\section*{Question}

Two equal quantum dots in a doped semiconductor channel form the shortest possible chain. They sit at $z_1=R/2$ and $z_2=-R/2$, have one orbital each, and hold one electron of each spin. An electron of spin $\sigma$ tunnels with matrix element $-t_\sigma$, $t_\sigma>0$. The interaction functional of the model is
\begin{equation}
E[n]=\tfrac12\sum_{i,j}f_{ij}n_in_j,\qquad f_{11}=f_{22}=U,\quad f_{12}=f_{21}=V,\quad U>V,
\label{eq:E}
\end{equation}
with no further exchange-correlation term.

(a) Show that the coupling matrix is separable. (b) Find the excitation energies for $t_\uparrow=t_\downarrow$ and the strength of each for the longitudinal operator $Z=\sum z$. (c) Do the same for $t_\uparrow<t_\downarrow$. (d) Compare with the general statement for $N$ transitions.

\textbf{Conventions.} Energies and frequencies share one unit ($\hbar=1$). The label $q$ counts spin-orbital transitions, orbitals are real, and the kernel is independent of frequency.

\textbf{Data.} All parameters are assumed: $U=$ 3 meV, $V=$ 1 meV, $R=$ 20 nm; in (b) $t_\uparrow=t_\downarrow=$ 1 meV; in (c) $t_\uparrow=$ 0.8 meV and $t_\downarrow=$ 1.2 meV.

\section*{Solution}

\subsection*{(a) Separable coupling}

The ground-state density is $n_1=n_2=1$, so the interaction potential equals $U+V$ on both dots and leaves the orbitals unchanged. For each spin they are $(1,1)/\sqrt2$, occupied, and $(1,-1)/\sqrt2$, empty. The gap is $w_\sigma=2t_\sigma$. The product of the two orbitals is the transition density $\rho=(\tfrac12,-\tfrac12)$, which gives
\begin{equation}
d=\sum_i z_i\rho_i=\frac R2,\qquad
K_{qp}=\sum_{i,j}\rho_if_{ij}\rho_j=\frac{U-V}{2}.
\end{equation}
Both spins have the same $d$, hence
\begin{equation}
K_{qp}=\lambda d_qd_p,\qquad \lambda=\frac{2(U-V)}{R^2}>0 .
\label{eq:sep}
\end{equation}
With the data, $d=$ 10 nm and $\kappa\equiv\lambda d^2=$ 1 meV.

\subsection*{The eigenvalue problem}

Let $D$ be the diagonal matrix of the gaps $w_q$. The excitation amplitudes $X$ and de-excitation amplitudes $Y$ obey
\begin{equation}
(D+K)X+KY=\omega X,\qquad KX+(D+K)Y=-\omega Y .
\end{equation}
Their difference and half their sum are $D(X-Y)=\omega(X+Y)$ and $\tfrac{1}{2}D(X+Y)+K(X+Y)=\tfrac{1}{2}\omega(X-Y)$. With $F=\sqrt{\omega}\,D^{-1/2}(X+Y)$ these combine to the Casida equation
\begin{equation}
\Omega F=\omega^2F,\qquad
\Omega_{qp}=w_q^2\delta_{qp}+2\lambda u_qu_p,\qquad u_q=\sqrt{w_q}\,d_q .
\label{eq:cas}
\end{equation}
The normalization $X^{T}X-Y^{T}Y=1$ becomes $F^{T}F=1$. The transition moment of $Z$ is $d^{T}(X+Y)=u^{T}F/\sqrt\omega$, so the strength of root $I$, its energy times its squared moment, is
\begin{equation}
S_I=\omega_I|\langle0|Z|I\rangle|^2=(u^{T}F_I)^2,\qquad \sum_IS_I=\sum_qw_qd_q^2 .
\label{eq:S}
\end{equation}
The sum follows from the completeness of the orthonormal vectors $F_I$.

\subsection*{(b) Equal gaps}

For $w_\uparrow=w_\downarrow=w$,
\begin{equation}
\Omega=\begin{pmatrix}w^2+2\kappa w&2\kappa w\\2\kappa w&w^2+2\kappa w\end{pmatrix}.
\end{equation}
Its eigenvectors and eigenvalues are
\begin{align}
F_+&=\tfrac1{\sqrt2}(1,1), & \omega_+^2&=w^2+4\kappa w,\\
F_-&=\tfrac1{\sqrt2}(1,-1), & \omega_-^2&=w^2 .
\end{align}
Since $u=\sqrt w\,d\,(1,1)$, the strengths are $S_+=2wd^2$ and $S_-=0$. In the upper mode both spins move along the chain in phase, and this mode takes the full strength. In the lower one their charge displacements cancel, so the interaction does not shift it. With $w=$ 2 meV the collective mode lies at $\omega_+=$ 3.46 meV.

\subsection*{(c) Unequal gaps}

Write $w_1=2t_\uparrow<w_2=2t_\downarrow$. The matrix is now
\begin{equation}
\Omega=\begin{pmatrix}w_1^2+2\kappa w_1&2\kappa\sqrt{w_1w_2}\\2\kappa\sqrt{w_1w_2}&w_2^2+2\kappa w_2\end{pmatrix},
\end{equation}
and its eigenvalues are
\begin{equation}
\omega_\pm^2=\frac{w_1^2+w_2^2}{2}+\kappa(w_1+w_2)\pm
\sqrt{\left[\frac{w_2^2-w_1^2}{2}+\kappa(w_2-w_1)\right]^2+4\kappa^2w_1w_2}.
\label{eq:two}
\end{equation}
To locate them, set $p(x)=\det(\Omega-x)$:
\begin{equation}
p(x)=(w_1^2-x)(w_2^2-x)+2\kappa\left[w_1(w_2^2-x)+w_2(w_1^2-x)\right].
\end{equation}
Then $p(w_1^2)=2\kappa w_1(w_2^2-w_1^2)>0$ and $p(w_2^2)=-2\kappa w_2(w_2^2-w_1^2)<0$, while $p\to+\infty$ for $x\to\infty$. The two roots therefore satisfy
\begin{equation}
w_1<\omega_-<w_2<\omega_+ .
\end{equation}

How do the two modes shift as the repulsion $U$ on each dot grows? The plot shows $\omega_\pm$ against $U$ for fixed $V=$ 1 meV, $t_\uparrow=$ 0.8 meV and $t_\downarrow=$ 1.2 meV, with the two gaps as horizontal lines. The lower mode rises only slightly and stays between the gaps, while the upper one starts from $w_2$ at $U=V$ and moves far above it.

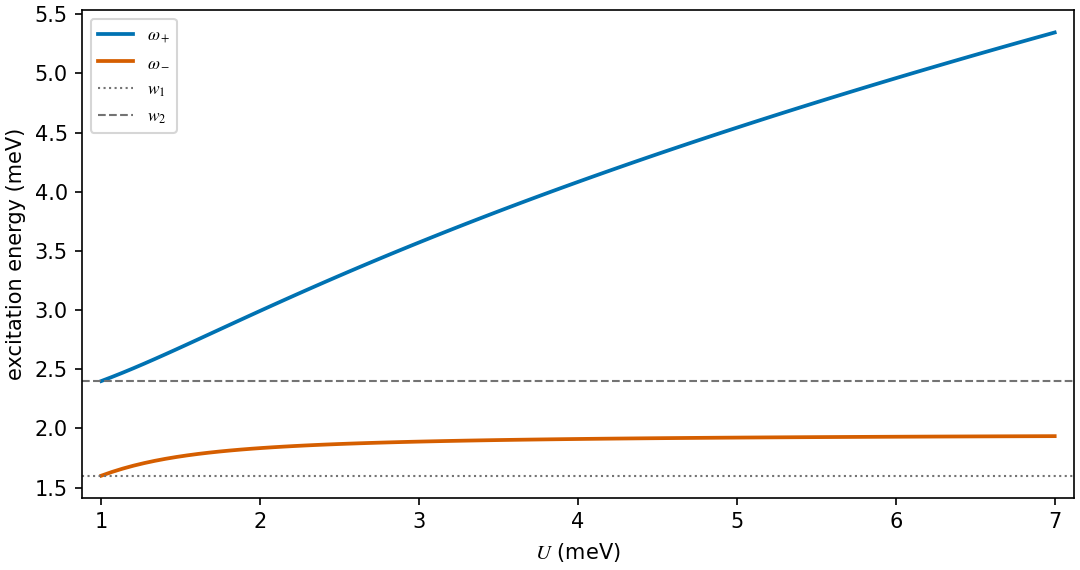

For the strengths, the rows of \eqref{eq:cas} give $F_q=-2\lambda u_q(u^{T}F)/(w_q^2-\omega^2)$. Inserting this in $F^{T}F=1$ yields
\begin{equation}
S_I=\left[4\lambda^2\sum_q\frac{w_qd_q^2}{(w_q^2-\omega_I^2)^2}\right]^{-1}.
\label{eq:SI}
\end{equation}

The results, with energies in meV and shares $s_\pm=S_\pm/(S_++S_-)$, are

\begin{center}
\begin{tabular}{lcc}
\hline
 & (b) equal gaps & (c) unequal gaps\\
\hline
$w_1$ & 2 & 1.60\\
$\omega_-$ & 2 & 1.89\\
$w_2$ & 2 & 2.40\\
$\omega_+$ & 3.46 & 3.57\\
$s_-$ & 0 & 0.0300\\
$s_+$ & 1 & 0.970\\
\hline
\end{tabular}
\end{center}

The unequal gaps give the lower mode a nonzero strength; the upper mode keeps the larger share.

\subsection*{(d) Comparison with the general statement}

Take $N$ transitions with $K_{qp}=\lambda d_qd_p$, $\lambda>0$, all $w_q>0$ and all $d_q\neq0$. Equation \eqref{eq:cas} reads
\begin{equation}
(w_q^2-\omega^2)F_q=-2\lambda u_q\,(u^{T}F).
\label{eq:row}
\end{equation}

\textbf{Distinct gaps.} If $u^{T}F=0$, then \eqref{eq:row} leaves $F$ with a single nonzero component $q$, and $u^{T}F=u_qF_q\neq0$ is a contradiction. So $u^{T}F\neq0$, and \eqref{eq:row} then excludes $\omega^2=w_q^2$. Dividing by $w_q^2-\omega^2$, multiplying by $u_q$ and summing gives
\begin{equation}
1+2\lambda\sum_q\frac{w_qd_q^2}{w_q^2-\omega^2}=0 .
\label{eq:sec}
\end{equation}
As a function of $\omega^2$ the left side increases between its poles. It runs from $-\infty$ to $+\infty$ between neighbouring $w_q^2$, which gives one root in each interval. Above the largest $w_q^2$ it runs from $-\infty$ to $1$, which gives one more. Below the smallest it is positive. The $N$ roots thus interlace the gaps, each lying above its own $w_q$. For two transitions with $d_1=d_2=d$, multiplying \eqref{eq:sec} by $(w_1^2-\omega^2)(w_2^2-\omega^2)$ gives $p(\omega^2)=0$, whose solutions are \eqref{eq:two}.

\textbf{Equal gaps.} Here $\Omega=w^2+2\lambda w\,dd^{T}$. The vector $F\propto d$ is an eigenvector with
\begin{equation}
\omega^2=w^2+2\lambda w\sum_qd_q^2 ,
\label{eq:coll}
\end{equation}
and since $u=\sqrt w\,d$ is parallel to it, its strength is the whole sum $w\sum_qd_q^2$. The $N-1$ vectors orthogonal to $d$ stay at $\omega=w$ with zero strength. They have $u^{T}F=0$ and so are not roots of \eqref{eq:sec}, which keeps the collective root alone. For the two dots $d_\uparrow=d_\downarrow=d$, and \eqref{eq:coll} becomes $\omega_+^2=w^2+4\kappa w$, the result of (b).